Inverse problem: sheet densities and interface charge in a polarisation superjunction

1. Model and conventions

Stack, from bottom to top: GaN / strained low-aluminium AlGaN / GaN, all undoped. z points upward. The AlGaN layer fills 0 < z < d and has permittivity ε.

Premises:
• Fixed interface charge per area is +σ at z = 0 and −σ at z = d, with σ > 0.
• Electrons (density n per area) lie at z = 0, holes (density p per area) at z = d, both on the GaN side and treated as sheets.
• The field vanishes below the electron sheet and above the hole sheet.
• There is no other charge.
• Confinement and Fermi energies are neglected: the electron quasi-Fermi level E_Fn sits at the GaN conduction edge at z = 0, and the hole quasi-Fermi level E_Fp at the GaN valence edge at z = d.
• q is the elementary charge, E_g the GaN gap and V_g = E_g/q.
• Reverse bias V_R ≥ 0 makes the electron contact positive against the hole contact: E_Fp − E_Fn = qV_R. It has the same value at each lateral position.

Gauss's law at the lower interface gives the upward field in the AlGaN:
F = (σ − qn)/ε.
At the upper interface the field must return to zero:
εF − σ + qp = 0, hence p = n.

The electrostatic potential falls by Fd from z = 0 to z = d. The GaN conduction edge is therefore higher at the top by qFd. The two band offsets cancel, since GaN lies on both sides. In terms of the quasi-Fermi levels,
qFd = (E_Fp + E_g) − E_Fn = E_g + qV_R.
Thus Fd = V_g + V_R, and

n = p = [σ − ε(V_g + V_R)/d]/q.

This branch ends where the density reaches zero:
V_D = σd/ε − V_g.
A larger V_R would require a negative density.

2. Data

The following values are made for the exercise and rounded as data are. The AlGaN layer is 100 nm thick, with standard error s_d = 2 nm.

V_R (V) ; n (cm⁻²) ; p (cm⁻²)
0 ; 6.26 × 10¹² ; 6.21 × 10¹²
2.0 ; 5.13 × 10¹² ; 5.17 × 10¹²
4.0 ; 4.13 × 10¹² ; 4.18 × 10¹²
6.0 ; 3.11 × 10¹² ; 3.01 × 10¹²
8.0 ; 1.95 × 10¹² ; 2.00 × 10¹²
10.0 ; 9.9 × 10¹¹ ; 9.5 × 10¹¹

Error model:
• Each density has an independent Gaussian error of standard deviation s_n = 5 × 10¹⁰ cm⁻².
• All densities share one calibration factor c, with mean 1 and standard deviation s_c = 3 %.
• Errors of V_R are set to zero.
• The gap is an assumed parameter, E_g = 3.4 eV, with an assumed standard error of 0.05 eV. The corresponding error of V_g is called s_g.
• The errors of c, d and V_g and the random density errors are mutually independent.

Wanted: σ, ε, the depletion bias V_D and the AlGaN field F_D at depletion.

3. What the data can determine

Write the law as a straight line:
n = a − bV_R, with b = ε/(qd) and a = σ/q − bV_g.

Two line parameters cannot fix the three unknowns σ, ε and V_g at a single known thickness. With V_g supplied, the inversion is

ε = qbd
σ/q = a + bV_g
V_D = a/b
F_D = σ/ε = (V_D + V_g)/d.

Consequences:
• σ/q is the line's ordinate at V_R = −V_g. The thickness does not enter.
• V_D is the line's zero. Neither the gap nor the thickness enters.
• The zero-bias density is smaller than σ/q by bV_g. This part of the interface charge supports the potential drop V_g at zero bias.

4. Neutrality test

The model requires n = p at each bias. The difference of two readings has variance 2s_n², apart from the calibration factor, which is set to 1 here. Form

Q₁ = Σ(n_i − p_i)²/(2s_n²) = 4.14.

For n = p and the stated Gaussian errors, Q₁ has mean 6 and standard deviation √12. The value lies within one standard deviation of the mean. The readings are thus compatible with n = p, and they may be averaged:
y_i = (n_i + p_i)/2, with random standard deviation s_y = s_n/√2 = 3.54 × 10¹⁰ cm⁻².

5. Fit

Let V_i be the N = 6 biases, V̄ and ȳ the means, and S = Σ(V_i − V̄)². Minimise Σ(y_i − a + bV_i)².

Derivative with respect to a: a = ȳ + bV̄.
Derivative with respect to b, after inserting a: b = −Σ(V_i − V̄)y_i/S.

Numbers:
V̄ = 5 V, S = 70 V²
b = 5.28 × 10¹¹ cm⁻² V⁻¹
a = 6.23 × 10¹² cm⁻²

Residual test: Q₂ = Σ(y_i − a + bV_i)²/s_y² = 2.66. Two parameters were fitted, so the mean expected for a straight line is 4 and the standard deviation √8. Q₂ lies within one standard deviation of its mean. The line is compatible with the data.

Inferred values:
ε/ε₀ = 9.55
σ/q = 8.02 × 10¹² cm⁻², or σ = 0.0129 C/m²
V_D = 11.8 V
F_D = 1.52 × 10⁶ V/cm

The largest bias in the table is below V_D, as the linear branch requires. The gap term bV_g is 1.79 × 10¹² cm⁻². Equating σ/q with the zero-bias density would lower the inferred σ by 22.4 %.

How far must the fitted line be extended beyond the readings to give σ/q and V_D? The plot shows the averaged readings y_i and the line a − bV_R against reverse bias, with the gap held at E_g = 3.4 eV. Extrapolated to V_R = −V_g, which is 3.4 V to the left of the first reading, the line gives σ/q; it falls to zero at V_D, only 1.8 V beyond the last reading.

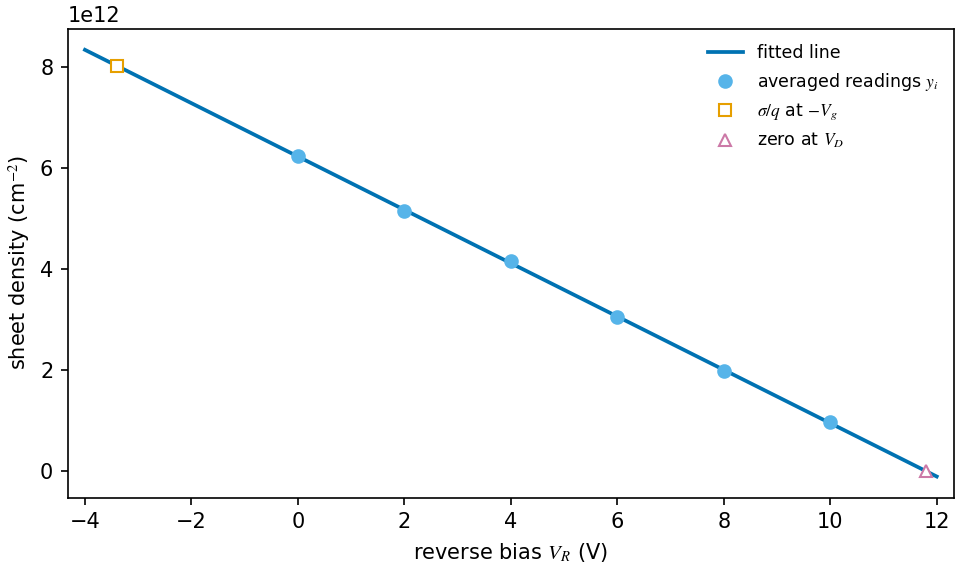

6. How the errors carry through

All steps are to first order in the errors.

6a. Random errors of the line

From the formula for b, its random variance is s_b² = s_y²/S. The mean ȳ has variance s_y²/N. Their covariance is
−(s_y²/(NS)) Σ(V_i − V̄) = 0.
So ȳ and b are uncorrelated, and it pays to express each result through this pair.

6b. Permittivity

ε is a product of b and d, and b scales with c. Relative variances add:
(s_ε/ε)² = (s_b/b)² + s_c² + (s_d/d)².

The three relative errors are 0.80 %, 3 % and 2.0 %. Calibration gives the largest part and the random error the smallest. The total is 3.7 %, so the standard error of ε/ε₀ is 0.35.

6c. Interface charge

Insert a = ȳ + bV̄:
σ/q = ȳ + b(V̄ + V_g).

The random part has variance
s_r² = s_y²[1/N + (V̄ + V_g)²/S].
The second term is the price of extrapolating from V̄ to −V_g. An error of V_g contributes bs_g, and calibration contributes (σ/q)s_c:

random: 3.8 × 10¹⁰ cm⁻²
gap: 2.6 × 10¹⁰ cm⁻²
calibration: 2.4 × 10¹¹ cm⁻²
total, added in quadrature: 2.5 × 10¹¹ cm⁻²

Calibration dominates. Repeating the whole table without limit, under the same calibration, would remove the random part and leave 2.4 × 10¹¹ cm⁻².

6d. Depletion bias

V_D = V̄ + ȳ/b, so
δV_D = [δȳ − (V_D − V̄)δb]/b.
Hence
s_V² = (s_y/b)²[1/N + (V_D − V̄)²/S].

The factor c multiplies both a and b and drops out of a/b. The result is s_V = 0.061 V, or 0.52 % of V_D. Within this error model, V_D needs no absolute density calibration.

6e. Field at depletion

Use F_D = (V_D + V_g)/d, whose three inputs have independent errors:
(s_F/F_D)² = (s_V² + s_g²)/(V_D + V_g)² + (s_d/d)².

This gives 2.1 %, or s_F = 3.1 × 10⁴ V/cm.

Now take F_D = σ/ε and treat σ and ε as if their errors were independent. Quadrature then gives 4.8 %, which is larger. The mistake is that σ and ε share c and b. The common factor c cancels in their ratio, but naive quadrature counts it twice.

7. Use of the inferred parameters

Question A. Keep σ and ε fixed and vary the AlGaN thickness. Below which thickness d_c are there no carriers at zero bias?

Set n = 0 and V_R = 0 in the density law:
d_c = εV_g/σ = d V_g/(V_D + V_g) = 22.4 nm.

Take the logarithmic derivatives. An error δV_g changes ln d_c by
δV_g [1/V_g − 1/(V_D + V_g)] = δV_g V_D/[V_g(V_D + V_g)].
Therefore
(s_dc/d_c)² = (s_d/d)² + {s_g V_D/[V_g(V_D + V_g)]}² + [s_V/(V_D + V_g)]².
The standard error of d_c is 0.52 nm. Calibration cancels here too.

Question B. Let the quasi-Fermi levels lie inside the bands, E_Fn above the conduction edge by Δ_e and E_Fp below the valence edge by Δ_h. Let Δ = Δ_e + Δ_h be independent of bias, and keep both sheets at the interfaces. What changes?

The band condition becomes
qFd = E_g + Δ + qV_R.
So V_g is replaced by V_g + Δ/q. The slope and zero of the line are read from the data as before, hence ε and V_D keep their inferred values. The inferred σ/q rises by bΔ/q, and F_D rises by Δ/(qd).

For an assumed Δ = 0.1 eV the rises are 5.3 × 10¹⁰ cm⁻² and 1.0 × 10⁴ V/cm. The first is a systematic shift of σ/q, so repeating the measurement does not average it out.

8. Result

With one standard error, for the model with the assumed gap:

ε/ε₀ = 9.55 ± 0.35
σ/q = 8.02 × 10¹² cm⁻² ± 2.5 × 10¹¹ cm⁻²
V_D = 11.8 V ± 0.061 V
F_D = 1.52 × 10⁶ V/cm ± 3.1 × 10⁴ V/cm

For 0 ≤ V_R ≤ V_D the densities follow n = p = [σ − ε(E_g/q + V_R)/d]/q. The electron and hole charges cancel each other, as do the two interface charges, so the net charge per area is zero throughout this range.